\section*{Mobility of trapped charge from the self-repulsive spreading of a packet}

\paragraph{Problem.}
A vertical memory string has a continuous trapping layer, a model for silicon-rich nitride, between gate and channel. One cell is programmed with a packet of electrons of sheet density $n(x,t)$, uniform around the string, where $x$ runs along the string from the centre of the cell. The packet holds $N$ electrons per unit width of circumference. The premises are as follows.
\begin{itemize}
\item The layer is unbounded in $x$, is otherwise uncharged and loses no charge.
\item The electrons have a constant trap-limited mobility $\mu$, and drift dominates diffusion.
\item During the bake, gate and channel are grounded conductors that screen the packet locally. The potential of the sheet is $\phi=-qn/C$, with $q>0$ the elementary charge and $C=C_b+C_t$. The assumed capacitances per unit sheet area are $C_b=0.004\ \mathrm{F/m^2}$ to the gate and $C_t=0.006\ \mathrm{F/m^2}$ to the channel.
\item At $t=0$ the packet is a parabola of half-width $X_0$.
\item A reading gives the local threshold shift at the centre, $V=q\,n(0,t)/C_b$.
\end{itemize}
The following data, made for this exercise, describe a bake at $125\,^{\circ}\mathrm{C}$.
\begin{center}
\begin{tabular}{lll}
bake time & threshold shift & half-width at the base \\
\hline
$0$ & $V_0=5.02$ V & \\
$t_1=30000$ s & $V_1=3.92$ V & \\
$t_2=90000$ s & $V_2=3.11$ V & $X_2=64$ nm
\end{tabular}
\end{center}
The standard errors are independent: $\sigma_V=0.03$ V for each shift and $\sigma_X=3$ nm for the width. The times carry no error. Derive the spreading law, infer $\mu$, $N$ and $X_0$ with their errors from the first and last rows, and check the model.

\paragraph{(a) Spreading law.}
The electron drift velocity is $v=\mu\phi_x=-Kn_x$, with $K=q\mu/C$. Continuity, $n_t+(nv)_x=0$, gives
\begin{equation}
n_t=K\,(n\,n_x)_x .
\label{eq:pde}
\end{equation}
Try $n=A(t)\,[X(t)^2-x^2]$ for $|x|<X$ and $n=0$ outside. The right side of \eqref{eq:pde} becomes $-2KA^2(X^2-3x^2)$. Comparing powers of $x$ yields
\begin{equation}
\dot A=-6A^2K,\qquad \dot X=2AXK .
\end{equation}
The edge thus moves with the local drift velocity, and the flux $nv$ vanishes there. The first equation integrates to $A=\frac{1}{6}(K\tau)^{-1}$, where $\tau=t+t_*$ and $t_*$ is a constant. The second keeps $N=\int n\,dx=4AX^3/3$ constant, so
\begin{equation}
n=\frac{X^2-x^2}{6\tau K},\qquad X=\left(\frac{9NK\tau}{2}\right)^{1/3},\qquad t_*=\frac{2X_0^3}{9NK}.
\label{eq:sol}
\end{equation}
The peak density is
\begin{equation}
n_p=\frac{X^2}{6\tau K}=\frac{3N}{4X}=\left(\frac{3N^2}{32\tau K}\right)^{1/3}.
\label{eq:peak}
\end{equation}
For $t\gg t_*$ the width grows as $t^{1/3}$ and the peak falls as $t^{-1/3}$.

\paragraph{(b) Inversion.}
By \eqref{eq:peak}, $V^{-3}$ is linear in time:
\begin{equation}
V^{-3}=\left(\frac{C_b}{q}\right)^3\frac{32K}{3N^2}\,(t+t_*).
\label{eq:line}
\end{equation}
Threshold shifts therefore fix $t_*$ and $K/N^2$. The replacement $N\to\lambda N$, $K\to\lambda^2K$, $X_0\to\lambda X_0$ leaves all of them unchanged, so the width is needed to find the mobility.

Define $s=(V_2/V_0)^3=0.238$. Equation \eqref{eq:line} gives $s=t_*/(t_2+t_*)$. Inserting $n_p=C_bV_2/q$ and $\tau=t_2/(1-s)$ in \eqref{eq:peak}, and using the constancy of $n_pX$, gives
\begin{equation}
\mu=\frac{1}{6}\,\frac{C}{C_b}\,\frac{X_2^2\,(1-s)}{V_2t_2},\qquad
N=\frac{4C_bV_2X_2}{3q},\qquad
X_0=\frac{X_2V_2}{V_0},\qquad
t_*=\frac{s\,t_2}{1-s}.
\label{eq:inv}
\end{equation}

\paragraph{(c) Propagation of errors.}
Work to first order and put $g=3s/(1-s)=3t_*/t_2=0.936$. Since $\delta\ln s=3(\delta\ln V_2-\delta\ln V_0)$, logarithmic differentiation of \eqref{eq:inv} gives
\begin{equation}
\begin{pmatrix}\delta\ln\mu\\ \delta\ln N\\ \delta\ln X_0\\ \delta\ln t_*\end{pmatrix}
=
\begin{pmatrix} g&-(1+g)&2\\ 0&1&1\\ -1&1&1\\ -(3+g)&3+g&0\end{pmatrix}
\begin{pmatrix}\delta\ln V_0\\ \delta\ln V_2\\ \delta\ln X_2\end{pmatrix}.
\end{equation}
The independent relative errors $e_0=\sigma_V/V_0$, $e_2=\sigma_V/V_2$ and $e_X=\sigma_X/X_2$ add in quadrature along each row. For the mobility,
\begin{equation}
e_\mu^2=g^2e_0^2+(1+g)^2e_2^2+4e_X^2 .
\end{equation}
The parameters of the model are then:
\begin{center}
\begin{tabular}{lll}
parameter & value & relative standard error \\
\hline
$\mu$ & $4.6 \times 10^{-17}\ \mathrm{cm^2/(V\,s)}$ & $9.6\,\%$ \\
$N$ & $6.6\ \mathrm{nm^{-1}}$ & $4.8\,\%$ \\
$X_0$ & $40$ nm & $4.8\,\%$ \\
$t_*$ & $2.8 \times 10^{4}$ s & $4.5\,\%$
\end{tabular}
\end{center}
The width supplies $96\,\%$ of the variance of $\mu$. It also enters $N$, whose relative error is $e_N$, and the two estimates have the correlation coefficient
\begin{equation}
\rho=\frac{2e_X^2-(1+g)e_2^2}{e_\mu e_N}=0.92.
\end{equation}
A bake with $t_2\ll t_*$ would make $g$ large and amplify the voltage errors in $\mu$.

Errors in the assumed capacitances would add $(C_t/C)(\delta\ln C_t-\delta\ln C_b)$ to $\delta\ln\mu$ and $\delta\ln C_b$ to $\delta\ln N$. They leave $X_0$ and $t_*$ unchanged.

\paragraph{(d) Checks.}
The unused reading $V_1$ tests \eqref{eq:line}. With $w=t_1/t_2$, the predicted shift is
\begin{equation}
\hat V_1=\left[(1-w)V_0^{-3}+wV_2^{-3}\right]^{-1/3}=3.94\ \mathrm{V}.
\end{equation}
Its derivatives with respect to $V_0$ and $V_2$ are $(1-w)(\hat V_1/V_0)^4$ and $w(\hat V_1/V_2)^4$. The residual $V_1-\hat V_1=-0.02$ V therefore has the standard error
\begin{equation}
\sigma_V\left[1+(1-w)^2\left(\frac{\hat V_1}{V_0}\right)^8+w^2\left(\frac{\hat V_1}{V_2}\right)^8\right]^{1/2}=0.04\ \mathrm{V}.
\end{equation}
The reading agrees with the law within one standard error.

The packet keeps a sharp edge and a constant area as it flattens, its half-width growing from 40 nm to 64 nm. The curves show the density \eqref{eq:sol}, expressed as $qn/C_b$, at $t=0$, $t_1$ and $t_2$ for the inferred $\mu$, $N$ and $X_0$, and the points are the three readings at the centre. The first and last profiles are fixed by $V_0$, $V_2$ and $X_2$; the middle one is a prediction, whose peak of 3.94 V is to be compared with the reading $V_1=3.92$ V.

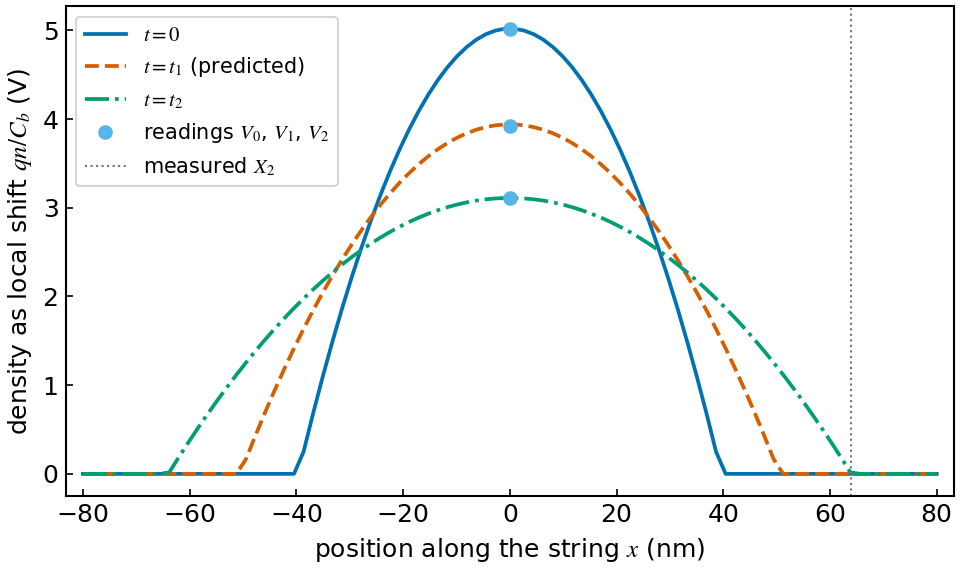

To check the drift premise, add $Dn_{xx}$ to the right side of \eqref{eq:pde}, with the Einstein relation $D=\mu k_BT/q$ for non-degenerate electrons at absolute temperature $T$. Multiplying by $x^2/N$ and integrating by parts gives
\begin{equation}
\frac{d\langle x^2\rangle}{dt}=\frac{K}{N}\int n^2\,dx+2D .
\end{equation}
On the parabola the drift term equals $4Kn_p/5$, so the ratio of the diffusion term to the drift term is
\begin{equation}
\eta=\frac{5D}{2Kn_p}=\frac{5}{2}\,\frac{C}{C_b}\,\frac{k_BT}{qV}.
\end{equation}
This ratio is independent of $\mu$ and rises from $4.3\,\%$ at $t=0$ to $6.9\,\%$ at $t_2$. Drift thus supplies more than nine tenths of the growth of $\langle x^2\rangle$ throughout the bake.